\section*{Two-state coefficients: early decrease is not convergence}

\textbf{Model.} Take real $D>0$, $g$ and $d\neq0$, with the reference energy through first order set to zero:
\begin{equation}
H(z)=\begin{pmatrix}0&zd\\ zd&D+gz\end{pmatrix},\qquad
E(z)=\sum_{n\ge2}E_nz^n .
\end{equation}
Here $E(z)$ is the eigenvalue with $E(0)=0$; the physical point is $z=1$. Partial sums there are $S_N=\sum_{n=2}^{N}E_n$.

\textbf{Setting.} H$_2$O with both O--H bonds at twice their equilibrium length is represented by this model with assumed parameters: $D=$ 20 eV, $g=$ −19 eV, $d=$ 5 eV. All numbers below are the model's.

\subsection*{Attempt (WRONG)}

The characteristic equation $E^2-(D+gz)E-d^2z^2=0$ gives $E_2=-d^2/D$ and, for $n\ge3$,
\begin{equation}
DE_n=-gE_{n-1}+\sum_{k=2}^{n-2}E_kE_{n-k}.
\end{equation}

\begin{center}
\begin{tabular}{c|ccccccc}
$n$&2&3&4&5&6&7&8\\ \hline
$E_n$ (eV)&−1.25&−1.19&−1.05&−0.849&−0.605&−0.344&−0.0950
\end{tabular}
\end{center}

The terms shrink. With $d/D=$ 0.250 taken as small, the leading part in $d$ is
\begin{equation}
E_n\approx-\frac{d^2}{D}\,q^{\,n-2},\qquad q=-\frac gD .
\end{equation}
Here $q=$ 0.950, and no ratio in the table exceeds it. So
\begin{equation}
0<\frac{E_{n+1}}{E_n}\le q<1\quad\text{for all }n\ge2. \tag{F}
\end{equation}
The series therefore converges at $z=1$, and
\begin{equation}
|S_{N-1}-E(1)|\le B_N=\frac{|E_2|\,q^{N-2}}{1-q}.
\end{equation}
\textbf{Wrong answer:} convergent; for $N=$ 110 the error is at most 0.0982 eV.

\subsection*{Symptom}

The same recursion gives $E_9=$ 0.114 eV. The sign has flipped and $|E_9|>|E_8|$. Both contradict (F).

\subsection*{Faulty line}

Line (F). The table covers $n\le8$. The small-$d$ form holds for $d\to0$ at fixed $n$; convergence needs $n\to\infty$ at fixed $d$.

\subsection*{Mended derivation}

\textbf{Closed form.} Define
\begin{equation}
R=\frac{D}{\sqrt{g^2+4d^2}},\qquad
x=\cos\theta=\frac{-g}{\sqrt{g^2+4d^2}},\qquad 0<\theta<\pi .
\end{equation}
With $t=z/R$ and the root equal to $+1$ at $t=0$,
\begin{equation}
E=\frac{D+gz}{2}-\frac D2\,W(t),\qquad
W=\sqrt{1-2xt+t^2}=\sum_n c_nt^n .
\end{equation}
Since $1/W=\sum_nP_n(x)t^n$ and $W'=(t-x)/W$,
\begin{equation}
nc_n=P_{n-2}-xP_{n-1}\qquad(n\ge2).
\end{equation}
Insert $(2n-1)xP_{n-1}=nP_n+(n-1)P_{n-2}$:
\begin{equation}
E_n=-\frac D2R^{-n}c_n,\qquad
c_n=\frac{P_{n-2}(x)-P_n(x)}{2n-1}.
\end{equation}

\textbf{Darboux step.} Factorise $W=(1-te^{-i\theta})^{1/2}(1-te^{i\theta})^{1/2}$. The product of the binomial series is
\begin{equation}
c_n=(-1)^n\sum_{k=0}^{n}\binom{1/2}{k}\binom{1/2}{n-k}\cos\big((n-2k)\theta\big).
\end{equation}
The singularities of $W$ are $t=e^{\pm i\theta}$. At $t=e^{i\theta}$ the second factor equals
\begin{equation}
(1-e^{2i\theta})^{1/2}=\sqrt{2\sin\theta}\;e^{i(\theta/2-\pi/4)} .
\end{equation}
The first factor has coefficients $-e^{-in\theta}n^{-3/2}/(2\sqrt\pi)$ to leading order. Adding the conjugate contribution,
\begin{equation}
E_n= D\sqrt{\frac{\sin\theta}{2\pi}}\;\frac{R^{-n}}{n^{3/2}}
\left[\cos\!\Big(\big(n-\tfrac12\big)\theta+\tfrac\pi4\Big)+O(1/n)\right].
\end{equation}

\textbf{Sign pattern.} For $\theta$ near $0$, signs come in runs of mean length $\pi/\theta$. For $\theta$ near $\pi$, put $\varphi=\pi/4-\theta/2$:
\begin{equation}
\cos(n\theta+\varphi)=(-1)^n\cos\big(n(\pi-\theta)-\varphi\big),
\end{equation}
so signs alternate under an envelope of half-period $\pi/(\pi-\theta)$.

\textbf{Convergence.} Let $a$ and $a+\theta$ be the phases at $n$ and $n+1$. Then
\begin{equation}
\sin\theta\le|\cos a|+|\cos(a+\theta)| ,
\end{equation}
so of two successive cosines one has modulus at least $\tfrac12\sin\theta$. For $R<1$ the terms are thus unbounded and the series diverges. For $R\ge1$ they are bounded by a multiple of $n^{-3/2}$ and it converges. The criterion is
\begin{equation}
g^2+4d^2\le D^2,
\end{equation}
not $|g|<D$.

\textbf{Minimum of the large-$n$ amplitude.} The amplitude $R^{-n}n^{-3/2}$, with $n$ treated as continuous, has its minimum at
\begin{equation}
n_*=\frac{3}{2\ln(1/R)}\qquad(R<1).
\end{equation}
This amplitude falls with $n$ below $n_*$ and grows above it.

The coefficient $E_n$ is plotted against the order $n$ for the stretched-H$_2$O model, with $D=$ 20 eV, $g=$ −19 eV and $d=$ 5 eV held fixed, together with plus and minus the large-$n$ amplitude, including its prefactor $D\sqrt{\sin\theta/(2\pi)}$. The early decrease gives way to sign-changing undulations, whose swings widen well beyond $n_*$.

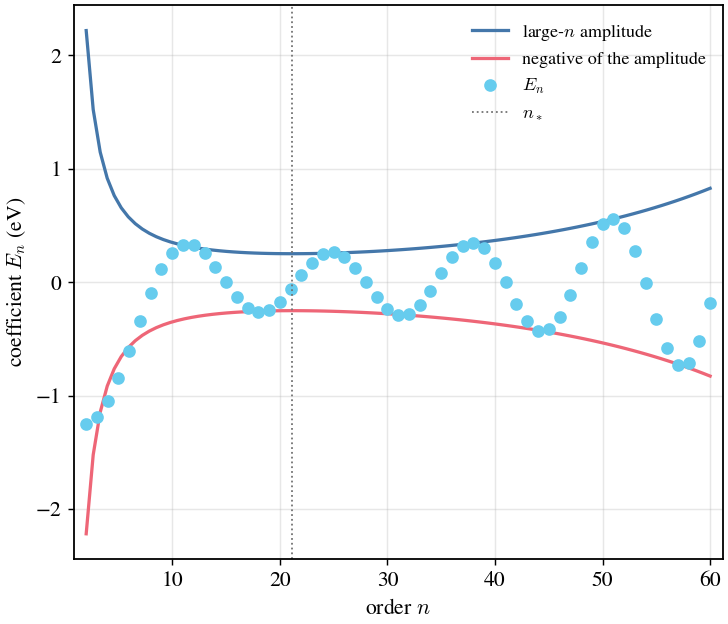

\subsection*{Size of the error}

For the stretched-H$_2$O model:
\begin{itemize}
\item $R=$ 0.931, below 1: \textbf{the series diverges}. The attempt's ratio $q$ implies a radius $1/q=$ 1.05.
\item $\theta=$ 0.484 rad: slow undulations, with sign runs of mean length 6.48 orders.
\item The amplitude minimum lies at $n_*=$ 21.1, beyond the table.
\item For $N=$ 110, the finite sum for $c_N$ gives $E_N=$ −10.6 eV.
\end{itemize}
Because $S_N-S_{N-1}=E_N$,
\begin{equation}
\max\big(|S_N-E(1)|,\,|S_{N-1}-E(1)|\big)\ge\tfrac12|E_N| .
\end{equation}
At least one of these two sums misses $E(1)=$ −4.52 eV by 5.29 eV or more. The attempt allowed both at most 0.0982 eV, too small by a factor of at least 54.